# Ballistic broadening of a marker sputtered to the surface

A buried marker layer is mixed by collision cascades from the moment the damaged zone reaches it until it is sputtered away. The quantity sought is the variance of its sputter signal on the scale of eroded depth. It is found first for a narrow marker, then for a marker whose width is comparable with the damaged zone.

## 1. Premises and conventions

The target is planar. Depth $z$ is measured from the original surface, in the frame of the undamaged bulk. The surface recedes at speed $v$, so the eroded depth at time $t$ is $s=vt$. The depth below the current surface is $x=z-s$. A prime denotes $d/dx$.

**P1. Steady erosion.** The host has constant atomic density $N$. Ions arrive at a rate $J$ per unit surface area, each removes on average $Y$ atoms, and none is retained. Density changes caused by relocations relax at once through a flow along $z$ that carries all atoms alike. Counting the removed atoms gives

$$v=\frac{JY}{N}. \tag{1}$$

**P2. Deposited energy.** One ion deposits on average the energy $F(x)\,dx$ into atomic motion between $x$ and $x+dx$. The function $F$ is fixed relative to the current surface. It is bounded, continuous and positive for $0\le x<L$, and zero for $x>L$. Its integral is the damage energy per ion:

$$E_{\rm dam}=\int_0^L F(x)\,dx .$$

**P3. Displacements.** One ion produces $\kappa F(x)/E_d$ displacements per unit depth, where $E_d$ is the displacement energy. The coefficient is $\kappa=2/5$, that of the linear Norgett–Robinson–Torrens rule, here applied at every depth.

**P4. Relocations.** Each displacement moves one atom by a random vector. These vectors are isotropic and independent of one another and of the number of displacements. Their length $r$ has a depth-independent distribution with mean square $R^2=\langle r^2\rangle$.

**P5. Marker.** The marker is dilute and starts as a plane at $z_0>L$. Its atoms are displaced and relocated like host atoms. There is no thermal diffusion and no segregation.

**P6. Removal.** Atoms leave by sputtering from the plane $x=0$, each species in proportion to its atomic fraction there. The signal is the rate at which marker atoms leave, recorded against $s$.

## 2. Variance produced by relocations

Let a relocation make the polar angle $\vartheta$ with the depth axis. Its depth component is $\Delta=r\cos\vartheta$. For isotropic directions, $\vartheta$ has the probability density $\tfrac12\sin\vartheta$, independent of $r$. Hence $\langle\Delta\rangle=0$ and

$$\langle\Delta^2\rangle=R^2\int_0^\pi\cos^2\vartheta\;\frac{\sin\vartheta}{2}\,d\vartheta=\frac{R^2}{3}. \tag{2}$$

After $n$ relocations the depth has changed by $\delta z=\Delta_1+\dots+\Delta_n$. The steps are independent and have zero mean, so the cross terms $\langle\Delta_i\Delta_j\rangle$ with $i\ne j$ vanish. At fixed $n$ this leaves $\langle\delta z^2\rangle=nR^2/3$. Averaging over $n$, with mean $\bar n$, gives

$$\langle\delta z\rangle=0,\qquad \langle\delta z^2\rangle=\bar n\,\frac{R^2}{3}. \tag{3}$$

The problem is thereby reduced to counting the displacements of one atom.

## 3. Displacement rate of one atom

Take a slab of unit area and thickness $dx$ at depth $x$. It holds $N\,dx$ atoms. By P3 it suffers $J\kappa F(x)\,dx/E_d$ displacements per unit time. By P5 these are shared equally among its atoms, marker or host. The rate per atom is therefore

$$\Gamma(x)=\frac{\kappa J F(x)}{N E_d}. \tag{4}$$

## 4. Total broadening of a narrow marker

**Additional premise for this section (narrow marker).** The variation of $\Gamma$ across the marker is dropped. Every marker atom is given the rate at the nominal position $x(t)=z_0-vt$, until that position reaches the surface at $t=z_0/v$.

The mean number of displacements is the time integral of (4). Change the variable from $t$ to $x$, with $dt=-dx/v$, and use $F=0$ for $L<x\le z_0$:

$$\bar n=\int_0^{z_0/v}\Gamma(z_0-vt)\,dt=\frac1v\int_0^L\Gamma(x)\,dx=\frac{\kappa J}{vNE_d}\int_0^L F(x)\,dx .$$

By (1), $J/(vN)=1/Y$. By P2 the remaining integral is $E_{\rm dam}$. Thus

$$\bar n=\frac{\kappa E_{\rm dam}}{Y E_d}. \tag{5}$$

This is the number of displacements per ion, $\nu=\kappa E_{\rm dam}/E_d$, divided by the number of atoms removed per ion.

An atom shifted by $\delta z$ is reached by the surface at $s=z_0+\delta z$. The variance of the signal is then the variance (3). Inserting (5), with $\kappa/3=2/15$, gives the narrow-marker result:

$$\boxed{\;\sigma_0^2=\frac{\kappa R^2E_{\rm dam}}{3\,Y E_d}=\frac{2}{15}\,\frac{R^2E_{\rm dam}}{Y E_d}\;} \tag{6}$$

The coefficient is 0.133. Three consequences follow.

- The shape of $F$ and the range $L$ drop out. The marker crosses the whole damaged zone at constant speed, so it samples every part of $F$ with equal weight.
- The ion flux and the atomic density drop out. The displacement rate and the erosion speed are both proportional to $J/N$.
- The initial depth drops out, since no mixing occurs while $x>L$.

The shape of $F$ does set the course of the broadening. Stopping the time integral when the marker is at depth $x$ gives the fraction $\int_x^L F(u)\,du/E_{\rm dam}$ of the total variance.

## 5. Transport equation for a marker of finite width

The narrow-marker premise is now given up, in order to find the condition under which (6) holds. It is replaced by the following one.

**P7. Short relocations.** The balance of relocations is expanded to second order in $\Delta$. The resulting diffusion equation is used throughout $0<x<L$.

Let $c$ be the marker concentration divided by the initial number of marker atoms per unit area, so that initially $\int c\,dx=1$. Let $g(\Delta)$ be the probability density of a depth step. Atoms leave a point at the rate belonging to that point, so relocations contribute

$$\left(\frac{\partial c}{\partial t}\right)_{\rm reloc}=\int g(\Delta)\,\Gamma(x-\Delta)\,c(x-\Delta)\,d\Delta-\Gamma(x)\,c(x).$$

Expand the product $\Gamma c$ about $x$. The zeroth-order term cancels the loss term, and the first-order term vanishes because $\langle\Delta\rangle=0$. With (2), the second-order term is

$$\left(\frac{\partial c}{\partial t}\right)_{\rm reloc}=\partial_x^2(Dc),\qquad D(x)=\frac{\Gamma(x)R^2}{6}.$$

This corresponds to a marker current $-\partial_x(Dc)$, counted positive into the target.

**Relaxation.** The same relocations give the host a current $-\partial_x(DN)=-ND'$. The relaxation flow of P1, with velocity $U(x)$, adds $NU$. Constant density requires the sum to be independent of depth, and the sum is zero in the undamaged bulk. Hence $U=D'$. The flow also carries the marker, whose current in the bulk frame becomes

$$-\partial_x(Dc)+D'c=-D\,\partial_x c .$$

**Moving frame.** Relative to the receding surface, all material has the additional velocity $-v$. The marker current is then $j=-D\,\partial_xc-vc$. Use $s=vt$ in place of time, and define $q=-j/v$, the current toward the surface per unit eroded depth. Conservation of marker atoms reads

$$\partial_s c=\partial_x q,\qquad q=\ell(x)\,\partial_x c+c . \tag{7}$$

The length $\ell=D/v$ follows from (1) and (4). Comparison with (6) gives its integral:

$$\ell(x)=\frac{\kappa R^2F(x)}{6\,YE_d},\qquad 2\int_0^L\ell\,dx=\sigma_0^2 . \tag{8}$$

**Condition at $x=0$.** By P6 the marker leaves at the rate $JY\,c(0,s)/N=v\,c(0,s)$. The signal per unit eroded depth is therefore $P(s)=q(0,s)=c(0,s)$.

**Condition at $x=L$.** Below the damaged zone $\ell=0$, so the marker approaches unbroadened and no atom can return there. It enters the zone at $s=z_0-L$. With the shifted variable $\theta=s-(z_0-L)$, the two boundary conditions are

$$q(0,\theta)=c(0,\theta),\qquad q(L,\theta)=\delta(\theta), \tag{9}$$

where $\delta(\theta)$ is the Dirac function.

## 6. Moments of the signal

For $0\le x\le L$ define

$$m_k(x)=\int\theta^k c\,d\theta,\qquad Q_k(x)=\int\theta^k q\,d\theta=\ell\,m_k'+m_k .$$

The integrals run from just before the marker's entry to infinity. The zone is empty before entry, and the moments are taken to exist up to $k=2$, with $\theta^2c\to0$ at large $\theta$. The values $Q_k(0)$ are the moments of the signal.

Multiply (7) by $\theta^k$ and integrate by parts over $\theta$. The end terms vanish, so

$$Q_0'=0,\qquad Q_k'=-k\,m_{k-1}\quad(k=1,2). \tag{10}$$

The conditions (9) become $m_k(0)=Q_k(0)$, $Q_0(L)=1$ and $Q_1(L)=Q_2(L)=0$.

**Order 0.** Equation (10) gives $Q_0=1$: the whole marker is eventually sputtered, and $P$ is normalised. The equation $\ell m_0'+m_0=1$ with $m_0(0)=1$ has the solution $m_0=1$.

**Order 1.** Now $Q_1'=-1$, so $Q_1=L-x$. At the surface $\langle\theta\rangle=Q_1(0)=L$, which means

$$\langle s\rangle=z_0 .$$

The centroid of the signal lies at the original marker depth, whatever the shape of $F$.

The function $m_1$ obeys $\ell m_1'+m_1=L-x$ with $m_1(0)=L$. Put $m_1=L-x+w(x)$. Then

$$\ell\,w'+w=\ell,\qquad w(0)=0 . \tag{11}$$

The integrating factor $\exp\int_0^x du/\ell(u)$ gives

$$w(x)=\int_0^x\exp\!\left[-\int_y^x\frac{du}{\ell(u)}\right]dy .$$

**Order 2.** Integrate $Q_2'=-2m_1$ from $0$ to $L$:

$$\langle\theta^2\rangle=Q_2(0)=2\int_0^L m_1\,dx=L^2+2\int_0^L w\,dx .$$

Subtract $\langle\theta\rangle^2=L^2$. Since $s$ and $\theta$ differ by a constant, the variance of the signal is

$$\sigma^2=2\int_0^L w\,dx=2\int_0^L dx\int_0^x dy\;\exp\!\left[-\int_y^x\frac{du}{\ell(u)}\right]. \tag{12}$$

Equation (7) is linear, and the response depends on $s$ and $z_0$ through $s-z_0$. A layer of initial variance $\sigma_i^2$, lying wholly below $L$, therefore gives the convolution of its initial profile with $P$. Variances add under convolution, so its signal has the variance $\sigma_i^2+\sigma^2$.

## 7. Bounds and the weak-mixing limit

**First bound.** By (8), (11) and (12),

$$\sigma_0^2-\sigma^2=2\int_0^L(\ell-w)\,dx=2\int_0^L\ell\,w'\,dx .$$

Multiplying (11) by $w'$ gives $\ell w'=\ell w'^2+ww'$. The last term is the derivative of $w^2/2$, and $w(0)=0$. Hence

$$\sigma_0^2-\sigma^2=w(L)^2+2\int_0^L\ell\,w'^2\,dx\;\ge\;0 . \tag{13}$$

The narrow-marker value (6) is an upper bound on the variance for every $F$ allowed by P2.

**Second bound.** The exponential in (12) does not exceed 1, and the integration region has the area $L^2/2$. Hence $\sigma^2\le L^2$.

**Mixing parameter.** Write $\xi=x/L$ and $f(\xi)=LF(x)/E_{\rm dam}$, so that $\int_0^1f\,d\xi=1$. Then (8) becomes

$$\ell=\varepsilon L f(\xi),\qquad \varepsilon=\frac{\sigma_0^2}{2L^2}. \tag{14}$$

The parameter $\varepsilon$ measures the strength of the mixing, and $f$ carries the shape. In (12) substitute $y=L(\xi-\varepsilon\tau)$ and $u=L\zeta$, and divide by $\sigma_0^2=2\varepsilon L^2$:

$$\frac{\sigma^2}{\sigma_0^2}=\int_0^1d\xi\int_0^{\xi/\varepsilon}d\tau\;\exp\!\left[-\frac1\varepsilon\int_{\xi-\varepsilon\tau}^{\xi}\frac{d\zeta}{f(\zeta)}\right].$$

**Weak mixing.** Let $\varepsilon\to0$ at fixed $f$. By continuity of $f$, the exponent tends to $-\tau/f(\xi)$. The integrand is bounded by the integrable function $e^{-\tau/f_{\max}}$, where $f_{\max}$ is the supremum of $f$. The dominated convergence theorem then gives

$$\frac{\sigma^2}{\sigma_0^2}\to\int_0^1d\xi\int_0^\infty e^{-\tau/f(\xi)}\,d\tau=\int_0^1f\,d\xi=1 .$$

Under P1–P7, therefore, (6) is the limit of the variance for $\sigma_0^2\ll 2L^2$, and in this limit the shape of $F$ drops out.

**Strong mixing.** For $\varepsilon\to\infty$ the exponent in (12) tends to zero, and $\sigma^2\to L^2$. The broadening is then set by the depth of the damaged zone.

## 8. Two shapes with the same damage energy

**Uniform deposition**, $f=1$. Here $\ell=\varepsilon L$ is constant, and (11) gives $w=\ell\,(1-e^{-x/\ell})$. Integration yields $\sigma^2=2\ell L-2\ell^2(1-e^{-L/\ell})$, or

$$\frac{\sigma^2}{\sigma_0^2}=1-\varepsilon\left(1-e^{-1/\varepsilon}\right). \tag{15}$$

**Linearly falling deposition**, $f=2(1-\xi)$. Here $\ell=aL(1-\xi)$ with $a=2\varepsilon$. For $a\ne1$, equation (11) has the particular solution $aL(1-\xi)/(1-a)$ and the homogeneous solution $(1-\xi)^{1/a}$. The condition $w(0)=0$ fixes their combination:

$$w=\frac{aL}{1-a}\left[(1-\xi)-(1-\xi)^{1/a}\right].$$

Insert this in (12):

$$\sigma^2=\frac{2aL^2}{1-a}\left[\frac12-\frac{a}{1+a}\right]=\frac{aL^2}{1+a}.$$

The result extends to $a=1$ because (12) is continuous in $a$. Since $aL^2=\sigma_0^2$,

$$\frac{\sigma^2}{\sigma_0^2}=\frac{1}{1+2\varepsilon}. \tag{16}$$

For small $\varepsilon$ the ratios (15) and (16) behave as $1-\varepsilon$ and $1-2\varepsilon$. The two shapes share the leading term (6) and differ at first order in $\varepsilon$.

Compared with the smaller of the two bounds, $\sigma_0^2$ and $L^2$, the variances (15) and (16) fall furthest short near $\varepsilon=1/2$, where the bounds cross, as the plot of $\sigma^2/\sigma_0^2$ against $\varepsilon$ shows. Both shapes approach the narrow-marker value for weak mixing and $L^2/\sigma_0^2=1/(2\varepsilon)$ for strong mixing, with uniform deposition giving the larger variance in between. The vertical line marks the example of the next section, $\varepsilon=$ 0.0741, which lies on the weak-mixing side.

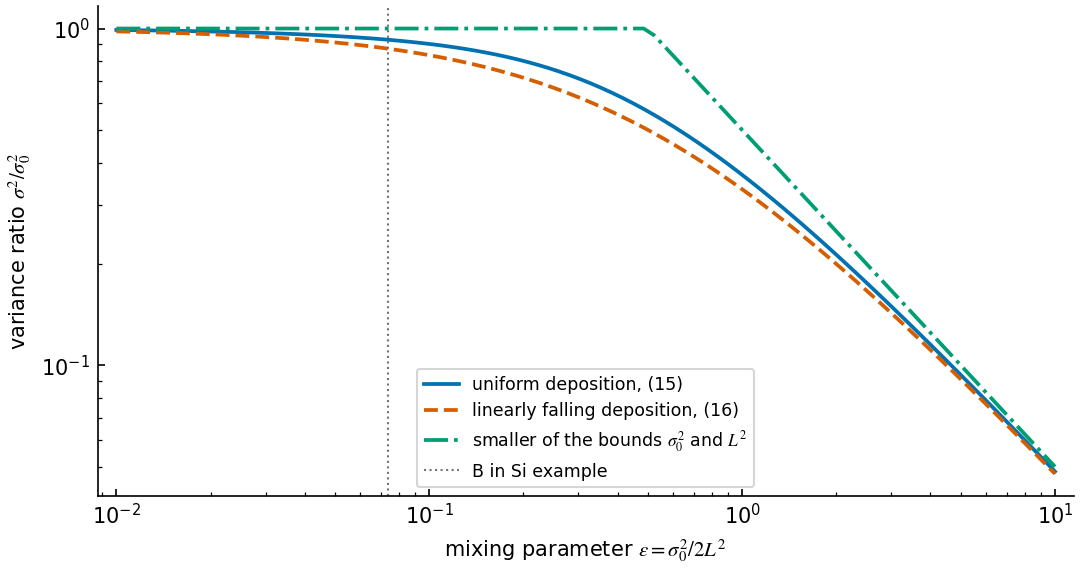

## 9. Illustration: B delta layer in Si under 500 eV O₂⁺

A boron delta layer lies at a depth of 20 nm in silicon and is profiled with O₂⁺ ions of energy 500 eV. The model treats boron as a marker in the sense of P5 and retains no oxygen, as in P1. Both $E_{\rm dam}$ and $Y$ are counted per molecular ion. All parameters in the table are assumed, so the results are those of the model and not measured properties of silicon.

| Assumed parameter | Value |
|---|---|
| Fraction of the ion energy deposited as damage energy | 0.6 |
| Displacement energy $E_d$ | 15 eV |
| Root-mean-square relocation length $R$ | 0.5 nm |
| Sputter yield $Y$ | 0.5 atoms per ion |
| Depth of the damaged zone $L$ | 3 nm |

The marker starts below the damaged zone, as P5 requires. The damage energy is 300 eV per ion, which produces 8.0 displacements. By (5), a marker atom is displaced on average 16 times on its way to the surface. By (2), each displacement adds 0.0833 nm² of depth variance.

Equation (6) then gives $\sigma_0^2=$ 1.33 nm². The mixing parameter (14) is $\varepsilon=$ 0.0741, and (15) and (16) give the finite-width values.

| Case | Variance (nm²) | Standard deviation (nm) | Variance divided by $\sigma_0^2$ |
|---|---|---|---|
| Narrow marker, any shape, (6) | 1.33 | 1.15 | 1 |
| Uniform deposition, (15) | 1.23 | 1.11 | 0.926 |
| Linearly falling deposition, (16) | 1.16 | 1.08 | 0.871 |

Both finite-width variances lie below $\sigma_0^2$, in agreement with (13). Their standard deviations fall short of the shape-independent value of 1.15 nm by 3.8 % and 6.7 %, respectively. For both shapes the centroid of the signal stays at 20 nm.